# Buried nitrogen in an eroding tantalum cathode: what moves the saturation level?

## Question

N$^+$ ions strike a tantalum cathode, stop below its surface and sputter it. The cathode holds its saturated amount of nitrogen. One condition is then changed at a time:

1. The ion flux is doubled.
2. The ion energy is doubled.
3. N$_2^+$ ions replace N$^+$ ions at equal energy and equal ion flux.
4. The ions arrive obliquely.
5. The implantation depths spread about the same mean.
6. The energy is halved after saturation.
7. Sputtered tantalum lands on the surface.

For each change: does the saturated inventory rise or fall, by what factor, and how long does the adjustment take?

## Model and conventions

- $J$: ions per surface area and time. Each N$^+$ ion brings one nitrogen atom.
- $n$: tantalum atoms per volume.
- $Y$: tantalum atoms removed per incident ion.
- $x$: depth below the momentary surface, measured along its normal.
- $R$: mean implantation depth.
- $Q$: nitrogen atoms held per surface area. At the start $Q=0$.

Premises:

- Every ion is implanted.
- Nitrogen neither diffuses nor binds chemically. It leaves when the receding surface reaches it.
- Buried nitrogen changes none of $n$, $R$, $Y$.
- Up to change 6, no tantalum returns to the surface.

Data of the model cathode: assumed density $n=$ 5.5 × 10²² cm$^{-3}$, assumed depth $R=$ 8 nm, assumed yield $Y=$ 0.8. The given flux is $J=$ 6 × 10¹³ cm$^{-2}$ s$^{-1}$. All numerical results below belong to this model.

## The result

**One sharp depth.** The ions remove $JY$ tantalum atoms per area and time, so the surface recedes at

$$v=\frac{JY}{n}.$$

An atom implanted at depth $R$ is uncovered after the residence time

$$\tau=\frac{R}{v}=\frac{nR}{JY}.$$

Until $t=\tau$ nothing leaves, and $Q=Jt$. From then on, the atoms present are those that arrived during the last interval $\tau$:

$$Q_s=J\tau=\frac{nR}{Y}.$$

Release now equals implantation. The nitrogen fills the layer $0<x<R$ at concentration $J/v=n/Y$, that is, $1/Y$ nitrogen atoms per tantalum atom.

**Spread depths.** Let $g(x)$ be the normalised depth distribution and $S(x)=\int_x^\infty g(u)\,du$ the fraction implanted deeper than $x$. In the frame of the receding surface the concentration $c$ obeys

$$\frac{\partial c}{\partial t}=v\frac{\partial c}{\partial x}+J\,g(x).$$

With $c=0$ at the start, the solution is

$$c(x,t)=\frac nY\,[S(x)-S(x+vt)].$$

Check by insertion: the left side is $Jg(x+vt)$. The first term on the right is $J[g(x+vt)-g(x)]$, and the source restores the missing $Jg(x)$.

Integration over depth gives

$$Q(t)=\frac nY\int_0^{vt}S(u)\,du .$$

Since $\int_0^\infty S\,du=R$ for any distribution with a finite mean, the limit is again $Q_s=nR/Y$.

**Reference values.**

- recession speed $v$: 0.00873 nm/s
- saturated inventory $Q_s$: 5.50 × 10¹⁶ cm$^{-2}$
- residence time $\tau$: 917 s
- nitrogen atoms per tantalum atom in the layer: 1.25

**Response rule.** For small changes,

$$d\ln Q_s=d\ln n+d\ln R-d\ln Y,\qquad d\ln\tau=d\ln Q_s-d\ln J .$$

## Change 1: double the ion flux

**Reasoning.** Twice as many atoms arrive, which suggests a larger inventory. But the surface also recedes twice as fast, so each atom stays half as long. The two factors cancel in $J\tau$. Prediction: $Q_s$ stays, $\tau$ halves.

**Calculation.**

$$Q_s'=(2J)\,\frac{nR}{2JY}=Q_s,\qquad \tau'=\frac{\tau}{2}.$$

A fresh cathode now saturates after 458 s, at the same 5.50 × 10¹⁶ cm$^{-2}$.

If the flux doubles after saturation, the release doubles at once. The layer already has concentration $n/Y$, and the new speed $2v$ uncovers $2v\,n/Y=2J$ atoms per area and time. The inventory does not move.

## Change 2: double the ion energy

**Reasoning.** Faster ions go deeper, which raises $Q_s$. In this model they also sputter more, which lowers it. The sign depends on which of the two grows faster with energy $E$.

Take power laws $R\propto E^{p}$ and $Y\propto E^{q}$ with assumed exponents $p=$ 0.8 and $q=$ 0.3. Since $p>q$, depth wins: $Q_s$ rises, but by less than the depth does.

**Calculation.**

$$\frac{Q_s'}{Q_s}=\frac{2^{p}}{2^{q}}=2^{\,p-q}.$$

- depth: factor 1.74
- yield: factor 1.23
- inventory: factor 1.41, to 7.78 × 10¹⁶ cm$^{-2}$

At unchanged flux $\tau$ grows by the same factor, to 1300 s. With $q>p$ the same formula would give a fall.

## Change 3: N$_2^+$ in place of N$^+$

Energy per ion and ion flux $J$ stay fixed. Premise: the molecule splits at the surface into two atoms of energy $E/2$, and each atom penetrates and sputters like a single ion of that energy.

**Reasoning.** Each ion now brings two atoms, so a doubled inventory is tempting. But each ion also delivers two sputtering impacts. Gas supply and erosion both double, and this factor cancels as in change 1. What remains is the halved energy per atom, which is change 2 run backwards. Prediction: $Q_s$ falls.

**Calculation.** The yield per molecular ion is $Y_2=2\cdot2^{-q}Y$, and the depth is $2^{-p}R$. With two atoms per ion,

$$Q_s'=\frac{2\,n\,2^{-p}R}{2\cdot 2^{-q}\,Y}=2^{-(p-q)}\,Q_s .$$

The inventory changes by the factor 0.707, to 3.89 × 10¹⁶ cm$^{-2}$.

The atoms arrive at rate $2J$, so

$$\tau'=\frac{Q_s'}{2J}=2^{-(1+p-q)}\,\tau ,$$

which is 324 s. Time responds more strongly than inventory: it carries the extra factor $1/2$ from the doubled supply.

## Change 4: oblique incidence

The beam makes the angle $\theta=$ 60° with the surface normal. The flux through a plane perpendicular to the beam keeps the value $J$. Assumed angular laws: the depth along the normal is $R\cos\theta$, and the yield per ion is $Y/\cos\theta$.

**Reasoning.** The ions stop closer to the surface, and each removes more metal. Both effects lower $Q_s$, so two factors $\cos\theta$ appear.

The recession speed needs separate thought. The surface receives fewer ions per area, by $\cos\theta$, and each removes more, by $1/\cos\theta$. The speed stays the same, so $\tau$ shrinks by the shorter depth alone.

**Calculation.**

$$Q_s'=\frac{n\,R\cos\theta}{Y/\cos\theta}=Q_s\cos^2\theta,\qquad
v'=\frac{(J\cos\theta)(Y/\cos\theta)}{n}=v,\qquad
\tau'=\frac{R\cos\theta}{v}=\tau\cos\theta .$$

- inventory: factor 0.250, to 1.38 × 10¹⁶ cm$^{-2}$
- residence time: factor 0.500, to 458 s

The two results agree with each other: the supply $J\cos\theta$ times $\tau\cos\theta$ is $Q_s\cos^2\theta$.

## Change 5: spread the depths at fixed mean

**Reasoning.** $Q_s$ contains the mean depth and no other property of $g$. The final level therefore stays.

The approach to it does change. Shallow atoms are uncovered early, so release begins before $\tau$. Deep atoms keep accumulating after $\tau$. Because $S\le1$ and $\int_0^\infty S\,du=R$, the general formula gives

$$Q(t)\le Jt\quad\text{and}\quad Q(t)\le Q_s .$$

The sharp depth attains the smaller of these two bounds at each time. At equal mean depth, a spread can therefore delay the filling but cannot speed it up.

**Calculation.** Take the model distribution $g(x)=e^{-x/R}/R$, so that $S(x)=e^{-x/R}$. Then

$$Q(t)=\frac nY\int_0^{vt}e^{-u/R}\,du=Q_s\left(1-e^{-t/\tau}\right).$$

- At $t=\tau$ the sharp depth has reached $Q_s$. The exponential spread has reached the fraction 0.632 of it.
- The fraction $f=$ 0.95 of $Q_s$ is reached at $f\tau=$ 871 s for the sharp depth.
- The same fraction is reached at $-\tau\ln(1-f)=$ 2750 s for the spread.

## Change 6: halve the energy after saturation

The cathode is saturated at sharp depth $R$ and yield $Y$. The energy is then halved at constant flux. The new values are $R_2=2^{-p}R$, $Y_2=2^{-q}Y$ and $v_2=JY_2/n$.

**Reasoning.** By change 2, the final inventory is lower. It is tempting to expect an immediate net release, but the start goes the other way. The surface still uncovers the old concentration $n/Y$, now at a lower speed. Less leaves than arrives, and the inventory first rises.

Meanwhile the new ions stop at $R_2<R$, inside material that already holds old gas. When this doubly loaded material reaches the surface, more leaves than arrives. The net loss is delayed.

**Calculation.** Follow the material by its depth $z$ at the moment of switching. It reaches the surface at time $z/v_2$.

| Material | Concentration on arrival | Release rate |
|---|---|---|
| $z<R_2$ | $n/Y$ | $J\,Y_2/Y$ |
| $R_2<z<R$ | $n/Y+n/Y_2$ | $J\,(1+Y_2/Y)$ |
| $z>R$ | $n/Y_2$ | $J$ |

The first stage lasts $R_2/v_2=$ 648 s, with release at 0.812 times the supply. The second lasts $(R-R_2)/v_2=$ 480 s, with release at 1.81 times the supply.

The peak inventory comes at the end of the first stage:

$$Q_{\max}=Q_s+J\left(1-\frac{Y_2}{Y}\right)\frac{R_2}{v_2}
=Q_s+nR_2\left(\frac1{Y_2}-\frac1Y\right).$$

This is 1.13 times the old level. The second stage removes $J(Y_2/Y)(R-R_2)/v_2=n(R-R_2)/Y$ and leaves

$$Q_{\max}-\frac{n(R-R_2)}{Y}=\frac{nR_2}{Y_2},$$

the saturation value for the new energy, 0.707 times the old level. The sign of the response thus depends on when one looks: up first, down in the end.

The plot below shows the inventory after the switch, relative to the old level $Q_s$, for the model cathode with $n=$ 5.5 × 10²² cm$^{-3}$, $J=$ 6 × 10¹³ cm$^{-2}$ s$^{-1}$, initial values $R=$ 8 nm and $Y=$ 0.8, and exponents $p=$ 0.8 and $q=$ 0.3. The inventory climbs slowly to its peak, then drops more steeply and settles at the new saturation level. It falls back through the old level only 798 s after the switch.

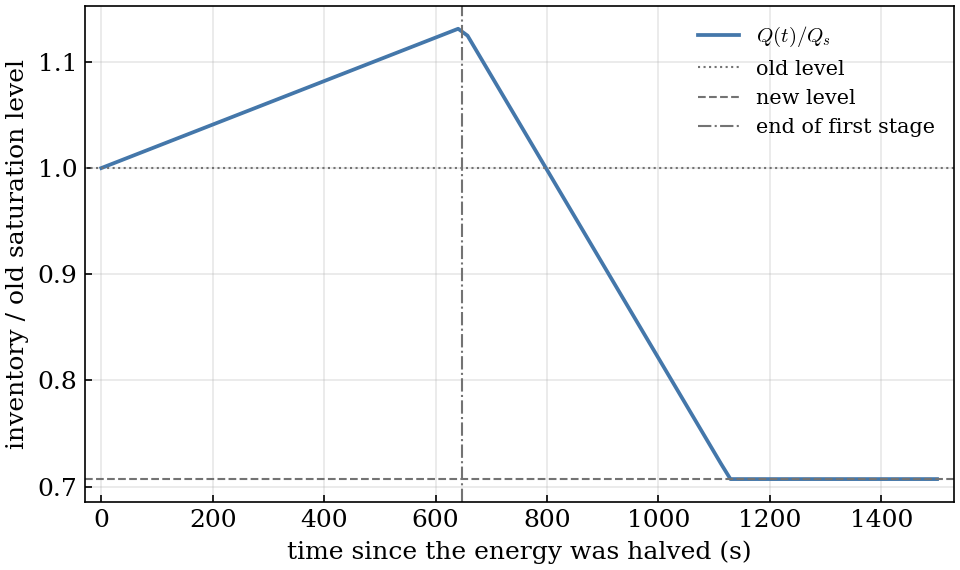

## Change 7: return tantalum to the surface

Tantalum atoms sputtered elsewhere land on the surface and stick, bringing no gas. Let $\delta$ be their number per incident ion. The ions still stop at mean depth $R$ below the momentary surface.

**Reasoning.** Returned metal offsets erosion. What counts is the net loss per ion, $Y-\delta$. As $\delta$ approaches $Y$, a small further increase has a growing effect, because it acts on a shrinking difference. Beyond $\delta=Y$ the surface advances, and no buried atom is uncovered.

**Calculation, $\delta<Y$.** The speed is $v'=J(Y-\delta)/n$, hence

$$Q_s'=\frac{nR}{Y-\delta},\qquad \frac{Q_s'}{Q_s}=\frac{\tau'}{\tau}=\frac{1}{1-\delta/Y}.$$

- $\delta=Y/2$: factor 2, to 1.10 × 10¹⁷ cm$^{-2}$
- $\delta=9Y/10$: factor 10, to 5.50 × 10¹⁷ cm$^{-2}$

The level is higher, but it is still a saturation level.

**Calculation, $\delta=Y$.** The surface stands still and $c=Jt\,g(x)$. The inventory grows as $Jt$, but so does the concentration, without bound. Retention at bounded concentration therefore needs more than balance.

**Calculation, $\delta>Y$.** The surface advances at $w=J(\delta-Y)/n$. No gas leaves, so $Q=Jt$ without saturation. The gas left behind has the concentration

$$c=\frac Jw=\frac{n}{\delta-Y}.$$

If the buried material may hold at most $\gamma$ nitrogen atoms per tantalum atom, then $\delta\ge Y+1/\gamma$. For the prescribed limit $\gamma=$ 0.1 this requires 10.8 returned atoms per ion.

**Consequence for the whole cathode.** Let the ion flux be uniform. A fraction $\varphi$ of the area advances with one common $\delta$. The rest erodes without returned metal and is saturated, so it retains nothing further. The fraction of arriving nitrogen that is retained is then $\varphi$.

If the cathode is the sole source of the metal, the net gain on one part cannot exceed the loss on the other:

$$\varphi(\delta-Y)\le(1-\varphi)Y .$$

With $\delta-Y\ge1/\gamma$ this becomes

$$\varphi\le\frac{\gamma Y}{1+\gamma Y},$$

which is 0.0741 for the model values. Lasting burial is thus limited by the metal available to cover the gas.

## Summary of responses

| Change | $Q_s'/Q_s$ | $\tau'/\tau$ |
|---|---|---|
| flux doubled | 1 | 1/2 |
| energy doubled | 1.41 | 1.41 |
| N$_2^+$ for N$^+$ | 0.707 | 0.354 |
| incidence at 60° | 0.250 | 0.500 |
| depths spread, mean fixed | 1 | no single residence time |
| energy halved after saturation | 0.707, after a rise to 1.13 | 0.707 |
| half of the metal loss returned | 2 | 2 |
| more metal returned than lost | no saturation | no release |

Under N$^+$ ions and the stated premises, an area that erodes with $\delta<Y$ saturates at $nR/(Y-\delta)$, which is $nR/Y$ without returned metal, and then returns nitrogen as fast as it receives it. Continued retention at bounded concentration requires net deposition.